\section*{Problem: optimum absorber fraction of a lanthanum--boron mirror}

A multilayer mirror is to reflect s-polarised radiation (electric field parallel to the layers) of vacuum wavelength $\lambda=6.7$~nm, which arrives from vacuum at an angle $\theta=0.1$~rad from the surface normal. The mirror is modelled as a periodic stack of homogeneous, non-magnetic layers with plane, sharp interfaces. A period of thickness $d$ contains a thickness $\Gamma d$ of material A, which stands for lanthanum, and a thickness $(1-\Gamma)d$ of material B, which stands for boron, with $0<\Gamma<1$. The stack fills the half-space $z>0$, and the surface $z=0$ lies in the middle of an A layer. Each cell therefore consists of half an A layer, a B layer and another half of an A layer.

The time factor is $e^{-i\omega t}$ and the refractive indices are $n_j=1-\delta_j+i\beta_j$, with $j=\mathrm A,\mathrm B$. The relative permittivities of the model are $n_j^2$ taken to first order in $\delta_j$ and $\beta_j$:
\begin{equation}
\varepsilon_j=1+\chi_j,\qquad \chi_j=-2\delta_j+2i\beta_j .
\end{equation}
The optical constants are assumed, round parameters, so all numerical results belong to the model and not to real lanthanum or boron films:
\begin{equation}
\delta_{\mathrm A}=0.016,\quad \beta_{\mathrm A}=0.0012,\qquad
\delta_{\mathrm B}=0.001,\quad \beta_{\mathrm B}=0.0004.
\end{equation}
Thus $\beta_{\mathrm A}>\beta_{\mathrm B}>0$, and A is the stronger absorber.

\begin{enumerate}
\item[(a)] Keep one forward and one backward wave with slowly varying amplitudes (the two-wave approximation) and find the reflection amplitude of the semi-infinite stack near the first Bragg order.
\item[(b)] At fixed $\Gamma$, $\lambda$ and $\theta$, find the peak reflectivity as $d$ is varied, and the period at which it is reached.
\item[(c)] Derive the condition for the fraction $\Gamma_{\mathrm{opt}}$ that makes this peak highest. Show that it has a single solution in $0<\Gamma<1$ and that $\Gamma_{\mathrm{opt}}<1/2$.
\item[(d)] Evaluate $\Gamma_{\mathrm{opt}}$, the greatest reflectivity and the layer thicknesses. Compare with $\Gamma=1/2$, and find to second order the change of $\Gamma$ that lowers the logarithm of the peak reflectivity by 0.01.
\item[(e)] Find a number of periods that suffices to bring the reflection amplitude of the optimised mirror within a relative deviation $\tau=0.005$ of the semi-infinite value. Assume that no wave returns from behind the stack.
\item[(f)] Check the peak reflectivities at $\Gamma=0.2$, $0.3$, $\Gamma_{\mathrm{opt}}$, $0.5$ and $0.6$ by a transfer-matrix solution that does not use the two-wave approximation.
\end{enumerate}

\section*{Solution}

\subsection*{(a) Reflection amplitude}

Let $xz$ be the plane of incidence and $k=2\pi/\lambda$. The electric field is $E(z)\,e^{ikx\sin\theta}$, and the wave equation becomes
\begin{equation}\label{eq:wave}
E''+k^2\left[\cos^2\theta+\chi(z)\right]E=0 ,
\end{equation}
with $E$ and $E'=dE/dz$ continuous at each interface. Define the differences, the contrast $C$ and the mean optical constants by
\begin{gather}
\Delta\delta=\delta_{\mathrm A}-\delta_{\mathrm B},\qquad
\Delta\beta=\beta_{\mathrm A}-\beta_{\mathrm B},\qquad
C=\sqrt{(\Delta\delta)^2+(\Delta\beta)^2},\\
\bar\delta=\delta_{\mathrm B}+\Gamma\,\Delta\delta,\qquad
\bar\beta=\beta_{\mathrm B}+\Gamma\,\Delta\beta .
\end{gather}
Then $\chi_{\mathrm A}-\chi_{\mathrm B}=2Ce^{i\varphi}$, where $\sin\varphi=\Delta\beta/C>0$ and $\cos\varphi=-\Delta\delta/C$. The angle $\varphi$ does not depend on $\Gamma$.

With $q=\pi/d$, the susceptibility in the stack has the Fourier series $\chi(z)=\sum_m\chi_m e^{2imqz}$. The profile is symmetric about the middle of an A layer, so $\chi_{-m}=\chi_m$. The two lowest coefficients are
\begin{align}
\chi_0&=\Gamma\chi_{\mathrm A}+(1-\Gamma)\chi_{\mathrm B}=-2\bar\delta+2i\bar\beta ,\\
\chi_1&=\frac{\chi_{\mathrm A}-\chi_{\mathrm B}}{d}\int_{-\Gamma d/2}^{\Gamma d/2}\cos 2qz\,dz
=\frac{2C\sin\pi\Gamma}{\pi}\,e^{i\varphi}. \label{eq:chi1}
\end{align}
The ratio of their imaginary parts is
\begin{equation}\label{eq:F}
F(\Gamma)=\frac{\mathrm{Im}\,\chi_0}{\mathrm{Im}\,\chi_1}
=\frac{\pi(\Gamma+g)}{\sin\pi\Gamma},\qquad
g=\frac{\beta_{\mathrm B}}{\beta_{\mathrm A}-\beta_{\mathrm B}} .
\end{equation}
Since $g>0$ and $\sin\pi\Gamma<\pi\Gamma$, we have $F>1$.

The premises of the two-wave approximation are $|\chi_j|\ll\cos^2\theta$ and $|k\cos\theta-q|\ll q$, the second of which selects the first Bragg order. Insert
\begin{equation}
E=a(z)\,e^{iqz}+b(z)\,e^{-iqz}
\end{equation}
into Eq.~\eqref{eq:wave}. The approximation consists in dropping $a''$, $b''$ and the terms that oscillate as $e^{\pm3iqz}$ or faster. The coefficients of $e^{iqz}$ and $e^{-iqz}$ then give
\begin{equation}\label{eq:coupled}
a'=i\mu\,(ua+\chi_1b),\qquad b'=-i\mu\,(ub+\chi_1a),\qquad
\mu=\frac{k^2}{2q}=\frac{2\pi d}{\lambda^2},
\end{equation}
where $\mu$ is an inverse length and $u$ is the pure number
\begin{equation}\label{eq:u}
u=\cos^2\theta-\frac{q^2}{k^2}+\chi_0=\xi+2i\bar\beta,\qquad
\xi=\cos^2\theta-\left(\frac{\lambda}{2d}\right)^2-2\bar\delta .
\end{equation}
A change of period at fixed $\Gamma$ changes the real detuning $\xi$ and leaves $\mathrm{Im}\,u$ and $\chi_1$ unchanged.

In the vacuum the field is $e^{ikz\cos\theta}+r\,e^{-ikz\cos\theta}$. In matching it at $z=0$, the same approximation drops $a'$ and $b'$ beside $qa$ and $qb$ and replaces $k\cos\theta$ by $q$. The conditions are then $1+r=a+b$ and $1-r=a-b$, so that $r=b(0)/a(0)$.

Look for a mode in which $a$ and $b$ are proportional to $e^{i\kappa z}$, with a constant ratio $\rho=b/a$. Equations~\eqref{eq:coupled} require $\kappa=\mu(u+\chi_1\rho)$ and $\kappa\rho=-\mu(u\rho+\chi_1)$. Eliminating $\kappa$ gives
\begin{equation}\label{eq:quad}
\rho+\frac1\rho=-\frac{2u}{\chi_1}.
\end{equation}
The substitution $\rho=-e^{-w}$, with $w=s+i\psi$ and real $s$ and $\psi$, turns these relations into
\begin{equation}\label{eq:w}
\chi_1\cosh w=u,\qquad \kappa=\mu\chi_1\sinh w .
\end{equation}
The two modes belong to $w$ and $-w$: they have reciprocal ratios $\rho$ and opposite values of $\kappa$. To choose between them, form from Eqs.~\eqref{eq:coupled} the flux balance
\begin{equation}
\frac{d}{dz}\left(|a|^2-|b|^2\right)
=-2\mu\,\mathrm{Im}\,\chi_1\left[F\left(|a|^2+|b|^2\right)+2\,\mathrm{Re}(a^*b)\right].
\end{equation}
The right side is negative because $F>1$ and $2|a||b|\le|a|^2+|b|^2$. For a single mode the left side equals $-2\,\mathrm{Im}\,\kappa\,(1-|\rho|^2)|a|^2$. The mode that decays into the stack, $\mathrm{Im}\,\kappa>0$, therefore has $|\rho|<1$, or $s>0$. The growing mode is excluded in a semi-infinite stack, and hence
\begin{equation}\label{eq:R}
r=\rho=-e^{-w},\qquad R=|r|^2=e^{-2s},\qquad s>0 .
\end{equation}

\subsection*{(b) Peak reflectivity at fixed $\Gamma$}

The greatest $R$ corresponds to the smallest $s$ that can be reached by varying $\xi$. Divide the first of Eqs.~\eqref{eq:w} by $|\chi_1|$ and use $\cosh w=\cosh s\cos\psi+i\sinh s\sin\psi$. The imaginary and real parts are
\begin{align}
\cosh s\,\sin\varphi\,\cos\psi+\sinh s\,\cos\varphi\,\sin\psi&=p, \label{eq:im}\\
\cosh s\,\cos\varphi\,\cos\psi-\sinh s\,\sin\varphi\,\sin\psi&=\frac{\xi}{|\chi_1|}, \label{eq:re}
\end{align}
where
\begin{equation}\label{eq:p}
p=\frac{2\bar\beta}{|\chi_1|}=F\sin\varphi
\end{equation}
is the ratio of mean absorption to coupling strength. Equation~\eqref{eq:im} does not contain the detuning. Its left side is the scalar product of the unit vector $(\cos\psi,\sin\psi)$ with the vector $(\cosh s\sin\varphi,\ \sinh s\cos\varphi)$. The Cauchy--Schwarz inequality gives
\begin{equation}
p^2\le\cosh^2s\,\sin^2\varphi+\sinh^2s\,\cos^2\varphi=\sinh^2s+\sin^2\varphi .
\end{equation}
Consequently $\sinh s\ge S$, with
\begin{equation}\label{eq:S}
S=\sqrt{p^2-\sin^2\varphi}=\frac{\Delta\beta}{C}\sqrt{F^2-1}.
\end{equation}
Equality holds when the two vectors are parallel, that is, for
\begin{equation}\label{eq:psi}
\cos\psi=\frac{\cosh s\,\sin\varphi}{p},\qquad
\sin\psi=\frac{\sinh s\,\cos\varphi}{p}.
\end{equation}
Inserting these values into Eq.~\eqref{eq:re} gives the detuning at which the bound is attained:
\begin{equation}\label{eq:xi}
\xi_{\mathrm{pk}}=\frac{|\chi_1|\sin\varphi\cos\varphi}{p}
=-\frac{2\,\Delta\delta\,\sin\pi\Gamma}{\pi F}.
\end{equation}
For $\sinh s=S$ we have $e^{-s}=\sqrt{1+S^2}-S$. The peak reflectivity and, from Eq.~\eqref{eq:u}, the period that produces it are therefore
\begin{align}
R_{\mathrm{pk}}(\Gamma)&=\left(\sqrt{1+S^2}-S\right)^2, \label{eq:Rpk}\\
d(\Gamma)&=\frac{\lambda}{2\sqrt{\cos^2\theta-2\bar\delta-\xi_{\mathrm{pk}}}}. \label{eq:d}
\end{align}

\subsection*{(c) The optimum fraction}

The peak reflectivity falls as $S$ grows, and $S$ grows with $F$. The prefactor $\Delta\beta/C$ in Eq.~\eqref{eq:S} is independent of $\Gamma$, so the highest peak belongs to the smallest $F$. Differentiating Eq.~\eqref{eq:F} gives
\begin{equation}
\frac{dF}{d\Gamma}=\frac{\pi H(\Gamma)}{\sin^2\pi\Gamma},\qquad
H(\Gamma)=\sin\pi\Gamma-\pi(\Gamma+g)\cos\pi\Gamma .
\end{equation}
The function $H$ has the properties
\begin{equation}
H(0)=-\pi g<0,\qquad H(1/2)=1>0,\qquad
\frac{dH}{d\Gamma}=\pi^2(\Gamma+g)\sin\pi\Gamma .
\end{equation}
Its derivative is positive throughout $0<\Gamma<1$. Hence $H$ has a single zero in this interval, and the zero lies between $0$ and $1/2$. The function $F$ falls below the zero and rises above it, so the zero is the global minimum of $F$. Setting $H=0$ gives the required condition:
\begin{equation}\label{eq:opt}
\boxed{\;\tan\pi\Gamma_{\mathrm{opt}}
=\pi\left[\Gamma_{\mathrm{opt}}+\frac{\beta_{\mathrm B}}{\beta_{\mathrm A}-\beta_{\mathrm B}}\right],\qquad
0<\Gamma_{\mathrm{opt}}<\frac12\;}
\end{equation}
Its premises are a semi-infinite stack with sharp interfaces, s polarisation, the two-wave approximation in the first order, $\beta_{\mathrm A}>\beta_{\mathrm B}>0$, and a period retuned for each $\Gamma$ according to Eq.~\eqref{eq:d}.

The inequality follows also from the two factors in $p$. At $\Gamma=1/2$ the coupling $|\chi_1|\propto\sin\pi\Gamma$ is at its maximum, so thinning the A layer reduces it in second order, whereas the mean absorption $\bar\beta$ falls in first order. Their ratio $p$ decreases, and the peak rises.

Equation~\eqref{eq:opt} contains neither $\delta_{\mathrm A}$, $\delta_{\mathrm B}$ nor $\theta$: the optimum is fixed by the ratio $\beta_{\mathrm B}/\beta_{\mathrm A}$. With $X=\pi\Gamma_{\mathrm{opt}}$ it reads $\tan X-X=\pi g$. The left side increases from zero to infinity on $0<X<\pi/2$, so $\Gamma_{\mathrm{opt}}$ increases with $g$ and tends to $1/2$ as $g\to\infty$. For $g\to0$ the leading term $X^3/3$ of the left side gives $\Gamma_{\mathrm{opt}}\simeq(3g/\pi^2)^{1/3}$.

At the optimum, Eqs.~\eqref{eq:F} and \eqref{eq:opt} give $F=1/\cos X$ and hence $\sqrt{F^2-1}=\tan X=\pi(\Gamma_{\mathrm{opt}}+g)$. Since $\Delta\beta\,(\Gamma+g)=\bar\beta$, Eqs.~\eqref{eq:S} and \eqref{eq:xi} reduce to
\begin{equation}\label{eq:Sopt}
S_{\mathrm{opt}}=\frac{\pi\bar\beta}{C},\qquad
\xi_{\mathrm{pk}}=-\frac{\Delta\delta}{\pi}\sin2\pi\Gamma_{\mathrm{opt}},
\end{equation}
with $\bar\beta$ taken at $\Gamma_{\mathrm{opt}}$. The refractive contrast $\Delta\delta$ thus enters the height of the peak and the period, although it does not enter the optimum fraction.

\subsection*{(d) Numerical values}

The data give the pure numbers
\begin{equation}
\Delta\delta=0.0150,\quad \Delta\beta=0.0008,\quad
C=0.01502,\quad g=0.500.
\end{equation}
Write Eq.~\eqref{eq:opt} as the iteration $X_{n+1}=\arctan(X_n+\pi g)$. It converges, because for $X_n\ge0$ the slope of the right side is at most $1/(1+\pi^2g^2)<1$. Starting from $X_0=\pi/2$,
\begin{equation}
X_1=1.2626,\quad X_2=1.2315,\quad X_3=1.2280,\quad X_4=1.2276.
\end{equation}
The limit is $X=1.2276$, so that
\begin{equation}
\boxed{\;\Gamma_{\mathrm{opt}}=X/\pi=0.391\;}
\end{equation}
The mean constants are $\bar\delta=0.006861$ and $\bar\beta=0.000713$. Equations~\eqref{eq:Sopt} and \eqref{eq:Rpk} give
\begin{equation}
S_{\mathrm{opt}}=0.1490,\qquad
\boxed{\;R_{\max}=R_{\mathrm{pk}}(\Gamma_{\mathrm{opt}})=0.743\;}
\end{equation}
With $\cos^2\theta=0.99003$ and $\xi_{\mathrm{pk}}=-0.00303$, Eq.~\eqref{eq:d} gives the period
\begin{equation}
d=\frac{ 6.7\ \mathrm{nm} }{ 2\sqrt{ 0.97934 } }=3.385\ \mathrm{nm}.
\end{equation}
The thicknesses of the full layers are
\begin{equation}
d_{\mathrm A}=\Gamma_{\mathrm{opt}}d=1.323\ \mathrm{nm},\qquad
d_{\mathrm B}=(1-\Gamma_{\mathrm{opt}})d=2.062\ \mathrm{nm}.
\end{equation}
The vacuum Bragg period $\lambda/(2\cos\theta)=3.367$~nm would instead give $\xi=-2\bar\delta$. At the same $\Gamma$, Eq.~\eqref{eq:quad} then yields $R=0.138$, less than half of $R_{\max}$.

For layers of equal thickness, $\Gamma=1/2$, the results are $F=3.142$ and $R_{\mathrm{pk}}=0.729$, against $F=2.972$ at the optimum. In going from $\Gamma=1/2$ to $\Gamma_{\mathrm{opt}}$ the coupling is multiplied by 0.942 and the mean absorption by the smaller factor 0.891.

For the width of the optimum, differentiate $F\sin\pi\Gamma=\pi(\Gamma+g)$ twice. Where $dF/d\Gamma=0$ this gives $d^2F/d\Gamma^2=\pi^2F$. Differentiating $\sinh^2s=\sin^2\varphi\,(F^2-1)$ twice at the same point gives $\sinh s\cosh s\;d^2s/d\Gamma^2=\pi^2p^2$. Since $\ln R_{\mathrm{pk}}=-2s$, the expansion to second order is
\begin{equation}
\ln\frac{R_{\mathrm{pk}}(\Gamma)}{R_{\max}}\simeq-K(\Gamma-\Gamma_{\mathrm{opt}})^2,\qquad
K=\frac{\pi^2p^2}{S_{\mathrm{opt}}\sqrt{1+S_{\mathrm{opt}}^2}} .
\end{equation}
Here $p=0.1583$ and $K=1.64$. In this order the logarithm falls by 0.01 when $\Gamma$ departs from the optimum by $\pm0.078$, the period being retuned.

\subsection*{(e) Number of periods}

At the peak, insert Eqs.~\eqref{eq:psi} into $\sinh w=\sinh s\cos\psi+i\cosh s\sin\psi$. The real part of $e^{i\varphi}\sinh w$ cancels, and its imaginary part is $\sinh s\cosh s/p$. By Eqs.~\eqref{eq:w}, $\kappa=i/\ell$ is purely imaginary, and the amplitudes decay as $e^{-z/\ell}$ with
\begin{equation}
\ell=\frac{p}{\mu|\chi_1|\,S\sqrt{1+S^2}} .
\end{equation}
For the optimised mirror $\mu=0.4738\ \mathrm{nm}^{-1}$ and, from Eq.~\eqref{eq:chi1}, $|\chi_1|=0.00901$. Hence $\ell=246$~nm, which equals 72.7 periods.

A stack of $N$ periods has thickness $L=Nd$ and contains both modes:
\begin{equation}
a\propto e^{-z/\ell}+D\,e^{z/\ell},\qquad
b\propto\rho\,e^{-z/\ell}+\frac{D}{\rho}\,e^{z/\ell},
\end{equation}
with a common constant of proportionality. The condition $b(L)=0$ fixes $D=-\rho^2\eta$, where $\eta=e^{-2Nd/\ell}$. The reflection amplitude $b(0)/a(0)$ is then
\begin{equation}\label{eq:rN}
r_N=\rho\,\frac{1-\eta}{1-\rho^2\eta}.
\end{equation}
With $|\rho|^2=R_{\max}$, the triangle inequality bounds its relative deviation from $\rho$:
\begin{equation}
\left|\frac{r_N}{\rho}-1\right|=\frac{\eta\,|1-\rho^2|}{|1-\rho^2\eta|}
\le\frac{\eta\,(1+R_{\max})}{1-\eta R_{\max}} .
\end{equation}
The bound does not exceed $\tau$ if
\begin{equation}
N\ge\frac{\ell}{2d}\,\ln\frac{1+(1+\tau)R_{\max}}{\tau}=212.9.
\end{equation}
Thus $N=213$ periods suffice, with a total thickness of 721~nm. For this stack Eq.~\eqref{eq:rN} gives $|r_N|^2=0.736$.

\subsection*{(f) Transfer-matrix check}

Within a layer of material $j$, the solutions of Eq.~\eqref{eq:wave} are $e^{\pm ik\nu_jz}$, with $\nu_j=\sqrt{\cos^2\theta+\chi_j}$ and $\mathrm{Re}\,\nu_j>0$. The continuous vector $(E,\,E'/k)$ is carried across a thickness $t$ by the matrix
\begin{equation}
M_j(t)=\begin{pmatrix}\cos k\nu_jt&\nu_j^{-1}\sin k\nu_jt\\ -\nu_j\sin k\nu_jt&\cos k\nu_jt\end{pmatrix}.
\end{equation}
The matrix of one cell is $M=M_{\mathrm A}(\Gamma d/2)\,M_{\mathrm B}\bigl((1-\Gamma)d\bigr)\,M_{\mathrm A}(\Gamma d/2)$. With the phases $\alpha_{\mathrm A}=k\nu_{\mathrm A}\Gamma d$ and $\alpha_{\mathrm B}=k\nu_{\mathrm B}(1-\Gamma)d$, multiplication gives $M_{11}=M_{22}$, $M_{12}=(P+Q)/\nu_{\mathrm A}$ and $M_{21}=-\nu_{\mathrm A}(P-Q)$, where
\begin{align}
P&=\sin\alpha_{\mathrm A}\cos\alpha_{\mathrm B}
+\frac12\left(\frac{\nu_{\mathrm A}}{\nu_{\mathrm B}}+\frac{\nu_{\mathrm B}}{\nu_{\mathrm A}}\right)\cos\alpha_{\mathrm A}\sin\alpha_{\mathrm B},\\
Q&=\frac12\left(\frac{\nu_{\mathrm A}}{\nu_{\mathrm B}}-\frac{\nu_{\mathrm B}}{\nu_{\mathrm A}}\right)\sin\alpha_{\mathrm B}.
\end{align}
By Bloch's theorem, the field in the semi-infinite stack is described at $z=0$ by an eigenvector $(1,\,iY)$ of $M$. Because the diagonal elements are equal, the eigenvector condition is $Y^2=-M_{21}/M_{12}$.

The sign of $Y$ follows from the flux. Equation~\eqref{eq:wave} gives $d\,\mathrm{Im}(E^*E')/dz=-k^2|E|^2\,\mathrm{Im}\,\chi<0$. For the decaying wave $\mathrm{Im}(E^*E')$ vanishes at infinite depth, so it is positive at the surface, which requires $\mathrm{Re}\,Y>0$. Matching to the vacuum field gives $(1-r)\cos\theta=Y(1+r)$, and therefore
\begin{equation}\label{eq:tm}
R_{\mathrm{TM}}=\left|\frac{\cos\theta-Y}{\cos\theta+Y}\right|^2,\qquad
Y^2=\nu_{\mathrm A}^2\,\frac{P-Q}{P+Q},\qquad \mathrm{Re}\,Y>0 .
\end{equation}
The table compares Eqs.~\eqref{eq:Rpk} and \eqref{eq:tm}, both taken at the period of Eq.~\eqref{eq:d}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\Gamma$ & $F$ & $d$ (nm) & $R_{\mathrm{pk}}$ & $R_{\mathrm{TM}}$\\
\hline
0.200 & 3.741 & 3.378 & 0.6827 & 0.6830\\
0.300 & 3.107 & 3.381 & 0.7320 & 0.7324\\
0.391 & 2.972 & 3.385 & 0.7431 & 0.7436\\
0.500 & 3.142 & 3.391 & 0.7291 & 0.7299\\
0.600 & 3.634 & 3.397 & 0.6908 & 0.6917\\
\hline
\end{tabular}
\end{center}

The two reflectivities agree to within 1\,\% in each row, and both columns have their largest entry at $\Gamma_{\mathrm{opt}}$. At $\Gamma_{\mathrm{opt}}-0.01$ and $\Gamma_{\mathrm{opt}}+0.01$, Eq.~\eqref{eq:tm} gives 0.74345 and 0.74349, both below the value 0.74359 at $\Gamma_{\mathrm{opt}}$. Along the curve $d(\Gamma)$, the transfer-matrix reflectivity of the model mirror therefore has a maximum within 0.01 of the fraction $\Gamma_{\mathrm{opt}}=0.391$ given by Eq.~\eqref{eq:opt}.

The two-wave peak reflectivity $R_{\mathrm{pk}}(\Gamma)$ is compared in the figure with the transfer-matrix values of the table and with the second-order form $R_{\max}\exp[-K(\Gamma-\Gamma_{\mathrm{opt}})^2]$, for $\lambda=6.7$~nm, $\theta=0.1$~rad and the period retuned at each $\Gamma$ by Eq.~\eqref{eq:d}. The transfer-matrix points follow the two-wave curve across its broad maximum, $R_{\max}=0.743$ at $\Gamma_{\mathrm{opt}}=0.391$. The second-order form describes the top of the curve well, but overestimates the reflectivity when either layer becomes thin.

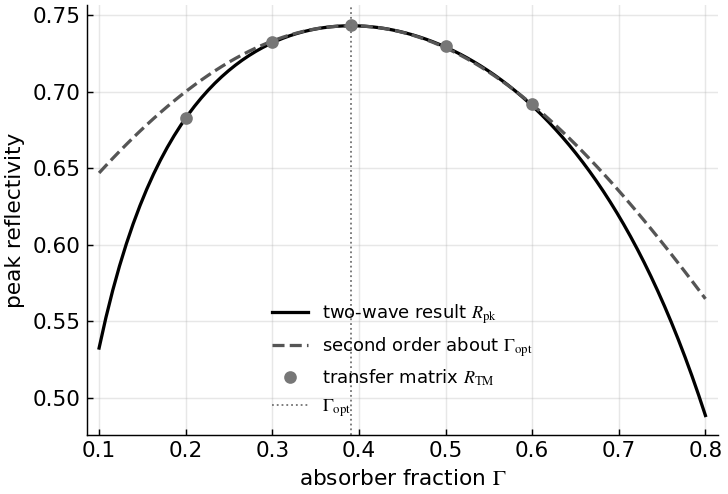

